# Urbach energy from thermal and frozen disorder

## Problem

The absorption coefficient of an amorphous oxide semiconductor has an exponential tail below the gap,

$$\alpha(E)=\alpha_*\exp\!\left(\frac{E-E_*}{E_U}\right),$$

where $E$ is the photon energy, $E_*$ a reference energy inside the tail and $E_U$ the Urbach energy. The tail width is taken as proportional to the total mean-square displacement of the atoms from reference positions.

(a) Separate the total mean-square displacement into a static and a vibrational part.

(b) Calculate the vibrational part for a single Einstein mode of temperature $\theta$.

(c) Derive $E_U(T)$ in terms of $\theta$, an energy $E_0$ and the static disorder $X$, measured relative to zero-point motion.

(d) Find the limits of low and high temperature and the slope $dE_U/dT$.

(e) Show how two tail widths, measured on the same frozen structure, give $E_0$ and $X$ when $\theta$ is known.

(f) Express $X$ through the anneal temperature $T_a$ for a structure that equilibrates during the anneal and is frozen on cooling.

(g) Evaluate the result for a model of an IGZO film annealed at 673 K and measured at 300 K.

## Premises and conventions

1. **Tail width.** One displacement coordinate $u$ per site is used, counted from the reference position. With a bar for the average over sites and angle brackets for the thermal average at one site,
$$E_U=A\,\overline{\langle u^2\rangle}.$$
The coefficient $A>0$ depends neither on temperature nor on the static disorder.

2. **Vibration.** Each site vibrates harmonically with the same effective mass $M$ and angular frequency $\omega$. The Einstein temperature is defined by $k_B\theta=\hbar\omega$. The vibration is in thermal equilibrium at the measurement temperature $T$.

3. **Static disorder.** The centre of vibration at a site is shifted from the reference position by $s$. The shift varies from site to site and stays fixed during the measurement.

4. **Anneal, for parts (f) and (g).** The shift $s$ is a slow classical coordinate with an elastic energy $\tfrac12Ks^2$, where $K>0$ is the same at each site. It reaches equilibrium at $T_a$ and keeps its distribution on cooling to $T\le T_a$.

All temperatures are absolute. The symbol $E_0$ denotes a width parameter, which part (c) defines; it is not a band edge.

## Solution

### (a) Static and vibrational displacement

Write the displacement as the sum of the frozen shift and the vibration about it:

$$u=s+v.$$

At a site with shift $s$ the vibrational Hamiltonian is

$$H=\frac{p^2}{2M}+\frac12M\omega^2(u-s)^2=\frac{p^2}{2M}+\frac12M\omega^2v^2 .$$

Since $s$ is a number during the vibration, $v$ and $p$ obey the commutation relation $[v,p]=i\hbar$. The energy levels and the thermal distribution of $v$ therefore do not depend on $s$.

The Hamiltonian is unchanged when $v\to-v$ and $p\to-p$. The thermal state has the same symmetry, while $v$ changes sign. Hence

$$\langle v\rangle=0 .$$

Squaring $u$ and averaging first over the vibration and then over the sites gives

$$\overline{\langle u^2\rangle}
=\overline{s^2}+2\,\overline{s\langle v\rangle}+\overline{\langle v^2\rangle}
=\overline{s^2}+\langle v^2\rangle .$$

The cross term vanishes because $\langle v\rangle=0$ at each site. The last bar can be dropped because $\langle v^2\rangle$ is the same at each site. The two mean squares add; no Gaussian form of the static distribution was needed.

### (b) Mean-square displacement of the Einstein mode

**Operators.** Define

$$a=\sqrt{\frac{M\omega}{2\hbar}}\left(v+\frac{ip}{M\omega}\right),\qquad
a^\dagger=\sqrt{\frac{M\omega}{2\hbar}}\left(v-\frac{ip}{M\omega}\right).$$

The relation $[v,p]=i\hbar$ gives $[a,a^\dagger]=1$. Multiplying out the product,

$$a^\dagger a=\frac{M\omega}{2\hbar}\left(v^2+\frac{p^2}{M^2\omega^2}+\frac{i}{M\omega}[v,p]\right)
=\frac{H}{\hbar\omega}-\frac12 .$$

Thus $H=\hbar\omega(a^\dagger a+\tfrac12)$. The number states $|n\rangle$, with $n=0,1,2,\ldots$, have the energies

$$\varepsilon_n=\hbar\omega\left(n+\frac12\right).$$

**One level.** Adding the two definitions gives

$$v=\sqrt{\frac{\hbar}{2M\omega}}\,(a+a^\dagger).$$

Its square contains four products. The products $aa$ and $a^\dagger a^\dagger$ change $n$ by two and have no diagonal element. The other two give

$$\langle n|a^\dagger a|n\rangle=n,\qquad \langle n|aa^\dagger|n\rangle=n+1 .$$

Therefore

$$\langle n|v^2|n\rangle=\frac{\hbar}{2M\omega}(2n+1)=\frac{\hbar}{M\omega}\left(n+\frac12\right).$$

For $n=0$ this is the zero-point mean square

$$\sigma_0^2=\frac{\hbar}{2M\omega}.$$

**Thermal average.** Let $x=\hbar\omega/(k_BT)=\theta/T$. The common factor $e^{-x/2}$ cancels from the Boltzmann probabilities, so that

$$P_n=\frac{e^{-nx}}{\sum_{m=0}^{\infty}e^{-mx}} .$$

For $x>0$ the geometric series gives

$$\sum_{m=0}^{\infty}e^{-mx}=\frac{1}{1-e^{-x}} .$$

Differentiating with respect to $x$ and changing the sign gives

$$\sum_{m=0}^{\infty}m\,e^{-mx}=\frac{e^{-x}}{(1-e^{-x})^2}.$$

The mean occupation is the quotient of these sums:

$$\bar n(T)=\frac{e^{-x}}{1-e^{-x}}=\frac{1}{e^{\theta/T}-1}.$$

Averaging the level result with $P_n$ yields

$$\langle v^2\rangle=\frac{\hbar}{M\omega}\left[\frac12+\frac{1}{e^{\theta/T}-1}\right].$$

The first term is zero-point motion. The second is the contribution of thermally excited phonons.

### (c) The Urbach energy

Measure the static mean square in units of the zero-point mean square:

$$X=\frac{\overline{s^2}}{\sigma_0^2},\qquad
\overline{s^2}=X\frac{\hbar}{2M\omega}.$$

Insert this and the result of (b) into the sum found in (a):

$$\overline{\langle u^2\rangle}
=\frac{\hbar}{M\omega}\left[\frac X2+\frac12+\frac{1}{e^{\theta/T}-1}\right].$$

Multiplication by $A$ suggests the definition

$$E_0=\frac{A\hbar}{M\omega}=\frac{A\hbar^2}{Mk_B\theta}.$$

The Urbach energy is then

$$\boxed{E_U(T)=E_0\left[\frac{1+X}{2}+\frac{1}{e^{\theta/T}-1}\right]}$$

The factor $\tfrac12$ fixes the meaning of $E_0$. Without static disorder and at $T\to0$ the width is $E_0/2$, so $E_0$ is twice the zero-point width.

An equivalent form follows from

$$\frac12+\frac1{e^x-1}=\frac{e^x+1}{2(e^x-1)}=\frac12\coth\frac x2 ,$$

namely

$$E_U(T)=\frac{E_0}{2}\left[X+\coth\frac{\theta}{2T}\right].$$

**Three directions.** If the width is proportional to the sum over three equivalent Cartesian displacements, the static and vibrational mean squares are both tripled. Their ratio $X$ is unchanged, and $E_0$ is tripled. The boxed formula keeps its form.

### (d) Limits and slope

**Low temperature.** For $T\to0$ the exponential $e^{\theta/T}$ grows without bound and $\bar n\to0$. Hence

$$E_U(0)=\frac{E_0}{2}(1+X).$$

The remaining width comes from frozen disorder and zero-point motion.

**High temperature.** For small $x=\theta/T$,

$$e^x-1=x\left(1+\frac x2+\frac{x^2}{6}+\cdots\right).$$

Taking the reciprocal through second order in the bracket gives

$$\frac1{e^x-1}
=\frac1x\left[1-\frac x2+\left(\frac14-\frac16\right)x^2+\cdots\right]
=\frac1x-\frac12+\frac{x}{12}+\cdots .$$

The term $-\tfrac12$ cancels the zero-point term. Thus

$$E_U(T)=E_0\left[\frac{T}{\theta}+\frac X2+\frac{\theta}{12T}+\cdots\right].$$

The high-temperature asymptote is a straight line of slope $E_0/\theta$. Its extrapolation to $T=0$ is $E_0X/2$. This intercept lies below the actual low-temperature limit by $E_0/2$.

**Slope at any temperature.** At fixed $X$, differentiate $\bar n$ with respect to $T$:

$$\frac{dE_U}{dT}=E_0\frac{\theta}{T^2}\frac{e^x}{(e^x-1)^2}.$$

Use $e^x/(e^x-1)^2=1/[4\sinh^2(x/2)]$ and $\theta/T^2=x^2/\theta$. Then

$$\frac{dE_U}{dT}=\frac{E_0}{\theta}
\left[\frac{\theta/(2T)}{\sinh(\theta/(2T))}\right]^2 .$$

The slope is positive. It is smaller than $E_0/\theta$ at finite temperature because $\sinh y>y$ for $y>0$. It contains no $X$: two films with equal $E_0$ and $\theta$ but different frozen disorder have parallel curves $E_U(T)$, displaced by $E_0\,\Delta X/2$.

### (e) Separation of $E_0$ and $X$

Let the same frozen structure be measured at $T_1$ and $T_2$, with $T_2>T_1$. Subtracting the two widths removes the term $(1+X)/2$:

$$E_U(T_2)-E_U(T_1)=E_0\left[\bar n(T_2)-\bar n(T_1)\right].$$

Since $\bar n$ increases with temperature, the bracket is positive and division is allowed:

$$E_0=\frac{E_U(T_2)-E_U(T_1)}{\bar n(T_2)-\bar n(T_1)} .$$

The hyperbolic form of the Urbach energy then gives

$$X=\frac{2E_U(T_1)}{E_0}-\coth\frac{\theta}{2T_1}.$$

One width at one temperature does not determine both parameters, even for known $\theta$. Any $E_0$ in the interval

$$0<E_0\le 2E_U(T_1)\tanh\frac{\theta}{2T_1}$$

can be paired with a value $X\ge0$ that reproduces it.

### (f) Frozen disorder after an anneal

During the anneal the energy of a site includes the elastic energy of its shift. For fixed $s$, the levels of the complete site are

$$\varepsilon_n(s)=\frac12Ks^2+\hbar\omega\left(n+\frac12\right).$$

The probability density of $s$ at $T_a$ is proportional to the Boltzmann sum over these levels:

$$f(s)\propto e^{-Ks^2/(2k_BT_a)}
\sum_{n=0}^{\infty}e^{-\hbar\omega(n+1/2)/(k_BT_a)} .$$

The vibrational sum does not contain $s$ and cancels on normalisation. The momentum belonging to the classical coordinate $s$ likewise contributes a factor independent of $s$. The distribution is therefore Gaussian.

Set $g=K/(k_BT_a)$ and

$$J(g)=\int_{-\infty}^{\infty}e^{-gs^2/2}\,ds=\sqrt{\frac{2\pi}{g}} .$$

Differentiation under the integral sign gives

$$\int_{-\infty}^{\infty}s^2e^{-gs^2/2}\,ds=-2\frac{dJ}{dg}=\frac{J}{g}.$$

The mean-square shift is the ratio of the integrals,

$$\overline{s^2}=\frac1g=\frac{k_BT_a}{K}.$$

By the anneal premise this value is retained on cooling. Express the stiffness relative to that of the vibration by

$$K=rM\omega^2,\qquad r>0.$$

Dividing by the zero-point mean square yields

$$X=\frac{k_BT_a}{rM\omega^2}\,\frac{2M\omega}{\hbar}
=\frac{2k_BT_a}{r\hbar\omega}
=\frac{2T_a}{r\theta}.$$

The Urbach energy now depends on two temperatures:

$$E_U(T;T_a)=E_0\left[\frac{T_a}{r\theta}+\frac12+\frac1{e^{\theta/T}-1}\right].$$

The anneal temperature sets the frozen part, and the measurement temperature sets the phonon part. At fixed measurement temperature,

$$\frac{\partial E_U}{\partial T_a}=\frac{E_0}{r\theta}.$$

For $r\le1$ this is at least $E_0/\theta$ and therefore exceeds the slope with respect to $T$ found in (d). The comparison refers to structures that satisfy the anneal premise at each anneal temperature considered.

### (g) Numerical illustration: annealed IGZO

The film is represented by the model above with $T_a=$ 673 K and $T=$ 300 K. The remaining parameters are assumed: an Einstein temperature $\theta=$ 500 K, a width parameter $E_0=$ 25 meV and a stiffness ratio $r=$ 0.5. The results belong to this model and are not measured properties of IGZO.

**Frozen disorder.** Part (f) gives

$$X=\frac{2T_a}{r\theta},$$

with the value $X=$ 5.38. The frozen mean-square displacement is thus 5.38 times the zero-point mean square.

**Phonon occupation.** At the measurement temperature $\theta/T=$ 1.67 and $\bar n=$ 0.233. At the anneal temperature $\bar n=$ 0.907.

**Width.** The three terms of the Urbach energy are listed for the same frozen structure at both temperatures.

| Contribution | At 300 K (meV) | At 673 K (meV) |
|---|---:|---:|
| Frozen disorder, $E_0X/2$ | 67.3 | 67.3 |
| Zero-point motion, $E_0/2$ | 12.5 | 12.5 |
| Thermal phonons, $E_0\bar n$ | 5.82 | 22.7 |
| Total, $E_U$ | 85.6 | 102 |

The Urbach energy at 300 K is therefore

$$E_U=E_0\left[\frac{1+X}{2}+\bar n(T)\right],$$

which equals **85.6 meV**. Frozen disorder supplies 78.6 percent of it. Cooling from the anneal temperature to the measurement temperature narrows the tail by 16.9 meV, all of it through the loss of thermal phonons.

**Sensitivity.** At 300 K the width changes with the measurement temperature by 0.0399 meV/K. Its change with the anneal temperature is 0.100 meV/K. The second coefficient is the larger, as part (f) requires for $r\le1$.

The measurement temperature $T$ is varied in the plot of $E_U$ for three anneal temperatures, with $\theta=$ 500 K, $E_0=$ 25 meV and $r=$ 0.5 held fixed. Each curve is flat at low temperature and rises as phonons are excited. A higher anneal temperature shifts the whole curve upwards without changing its shape, by 10 meV from one curve to the next.

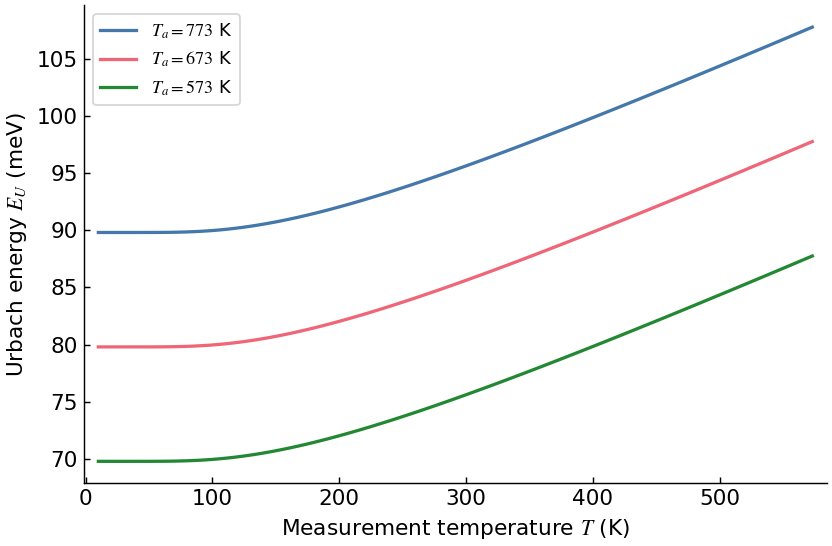

**Absorption tail.** A fall of $\alpha$ by a factor of ten requires a decrease in photon energy of

$$\Delta E=E_U\ln10 .$$

For the film model at 300 K this is 197 meV.